\section*{Scale optimisation and the virial theorem: the point-nucleus assumption}

\paragraph{Premises.}
Two nonrelativistic electrons, a fixed nucleus of charge $Z$, atomic units. For a point nucleus the Hamiltonian is $T+V_C$, with
\begin{equation}
T=-\tfrac12(\nabla_1^2+\nabla_2^2),\qquad V_C=-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac{1}{r_{12}}.
\end{equation}
Take a trial function $\psi(s,t,u)$, where $s=r_1+r_2$, $t=r_1-r_2$, $u=r_{12}$, with finite $N=\langle\psi|\psi\rangle$, $M=\langle\psi|T|\psi\rangle$ and $L=-\langle\psi|V_C|\psi\rangle>0$.

\paragraph{Where the assumption enters.}
In the integrals over $\psi(ks,kt,ku)$, $k>0$, substitute $\mathbf r_i\to\mathbf r_i/k$. The volume factor cancels against the norm and $T$ gains $k^2$. The potential gains $k$ because it is homogeneous of degree $-1$: this step uses the point nucleus. Hence
\begin{equation}\label{eq:point}
E_C(k)=\frac{k^2M-kL}{N},\qquad k_0=\frac{L}{2M},\qquad E_0=-\frac{L^2}{4MN},
\end{equation}
with the minimum $E_0$ at $k_0$. There $\langle T\rangle=|E_0|$ and $\langle V_C\rangle=-2|E_0|$, so $2\langle T\rangle=-\langle V_C\rangle$ whatever the shape of $\psi$.

\paragraph{Dropping it.}
Spread the nuclear charge uniformly over a sphere of radius $R$. By Gauss's law the potential becomes $V=V_C+\delta v(r_1)+\delta v(r_2)$, with $\delta v=0$ outside the sphere and
\begin{equation}
\delta v(r)=Z\left(\frac1r-\frac{3}{2R}+\frac{r^2}{2R^3}\right)=\frac{Z(R-r)^2(2R+r)}{2R^3r}\ge0
\end{equation}
inside. Its moments are
\begin{equation}\label{eq:moments}
\int\delta v\,d^3r=\frac{2\pi}{5}ZR^2,\qquad \int r\,\delta v\,d^3r=\frac{\pi}{6}ZR^3.
\end{equation}
Let $n(r)$ be the electron density of $\psi$, normalised to two electrons and continuous at the origin. Scaling turns it into $k^3n(kr)$. To order $R^2$ the added energy is
\begin{equation}\label{eq:W}
W(k)=\int\delta v(r)\,k^3n(kr)\,d^3r\simeq Ck^3,\qquad C=\frac{2\pi}{5}ZR^2n(0).
\end{equation}
This part of the potential energy scales as $k^3$, whereas the Coulomb part scales as $k$.

\paragraph{First correction.}
Work to order $R^2$ and put $w=Ck_0^3$. The energy $E(k)=E_C(k)+Ck^3$ is stationary when
\begin{equation}\label{eq:stat}
k\frac{dE}{dk}=2\langle T\rangle+\langle V_C\rangle+3Ck^3=0.
\end{equation}
With $k=k_0+\delta k$ this gives $(2M/N)\,\delta k+3Ck_0^2=0$. Use $k_0^2M/N=|E_0|$, and note that the stationary $E_C$ has no term linear in $\delta k$:
\begin{equation}
\frac{\delta k}{k_0}=-\frac{3w}{2|E_0|},\qquad E=E_0+w.
\end{equation}
For $n(0)>0$ the electron cloud expands and the energy rises. Since $\langle V\rangle=\langle V_C\rangle+Ck^3$, Eq.~\eqref{eq:stat} becomes
\begin{equation}
2\langle T\rangle+\langle V\rangle=-2w,\qquad -\frac{\langle V\rangle}{\langle T\rangle}=2+\frac{2w}{|E_0|}.
\end{equation}
The virial ratio now depends on the shape of $\psi$, through $k_0^3n(0)/|E_0|$.

\paragraph{Size for Li$^+$.}
Take $Z=3$ and $\psi=e^{-3s}$. The scaled function is a product of 1s orbitals of exponent $\zeta=3k$, for which
\begin{equation}
\langle T\rangle=\zeta^2,\qquad \langle V_C\rangle=-\left(2Z-\tfrac58\right)\zeta,\qquad k^3n(kr)=\frac{2\zeta^3}{\pi}e^{-2\zeta r}.
\end{equation}
Thus $M/N=9$ and $L/N=16.125$. Equation~\eqref{eq:point} gives $k_0=0.89583$, $\zeta_0=3k_0=2.6875$ and $E_0=-7.2227$ hartree, which lies $0.0977$ hartree below $E_C(1)$.

For a model nucleus of assumed radius $2.5$ fm, or $R=4.72 \times 10^{-5}$ bohr,
\begin{equation}
w=\tfrac45ZR^2\zeta_0^3=1.04 \times 10^{-7}\ \text{hartree},
\end{equation}
\begin{equation}
\frac{\delta k}{k_0}=-2.16 \times 10^{-8},\qquad -\frac{\langle V\rangle}{\langle T\rangle}-2=2.88 \times 10^{-8}.
\end{equation}
In this model $w$ is a fraction $1.1 \times 10^{-6}$ of the energy gained by rescaling.

The excess of the virial ratio, $-\langle V\rangle/\langle T\rangle-2$, is plotted against the nuclear radius $R$ for $Z=3$ and $\psi=e^{-3s}$, both as $2w/|E_0|$ and with $k$ optimised for the full integral $W(k)$. It grows as $R^2$, and at the model radius of 2.5 fm the two curves are indistinguishable. The full result falls visibly below $2w/|E_0|$ only for spheres far larger than any nucleus, when $R$ becomes an appreciable fraction of the orbital radius $1/\zeta_0$, which is 2.0 × 10⁴ fm.

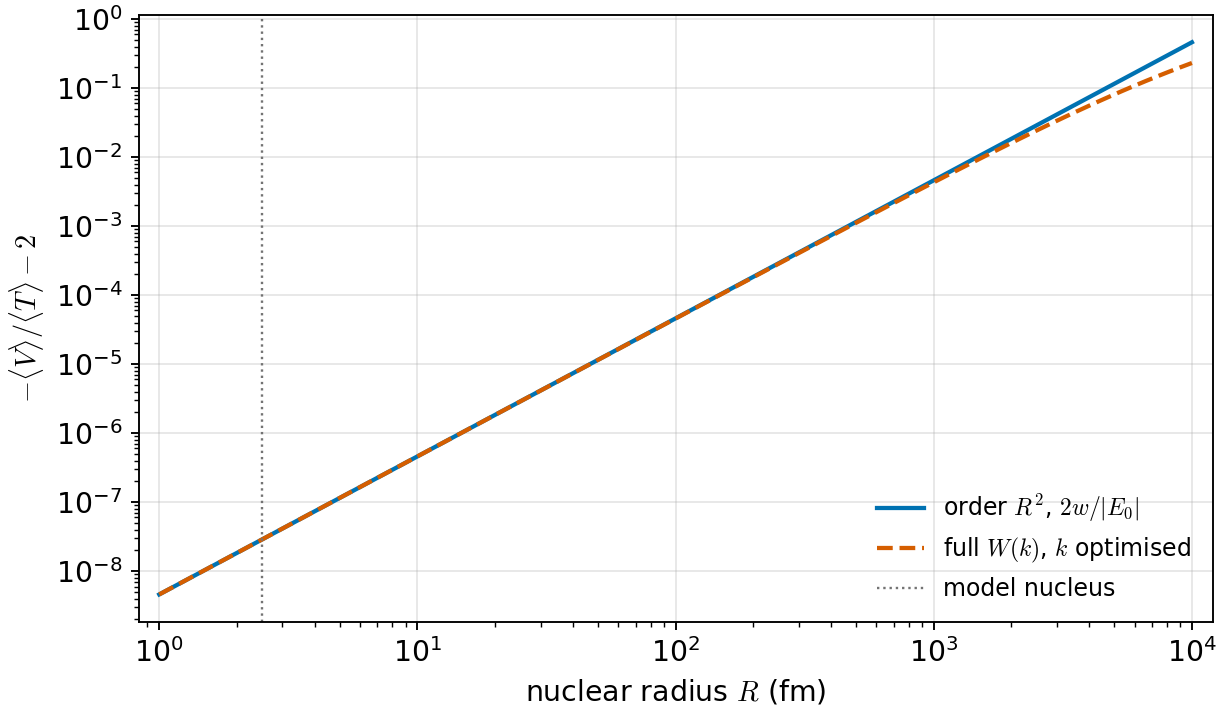

The error of replacing $n(kr)$ by $n(0)$ in Eq.~\eqref{eq:W} follows from $\delta v\ge0$, the inequality $1-2\zeta r\le e^{-2\zeta r}\le1$ and the moments \eqref{eq:moments}:
\begin{equation}
1-\tfrac56\zeta R\le\frac{W(k)}{Ck^3}\le1.
\end{equation}
At $k_0$, therefore, $w$ exceeds $W(k_0)$ by at most a fraction $1.1 \times 10^{-4}$ of $w$.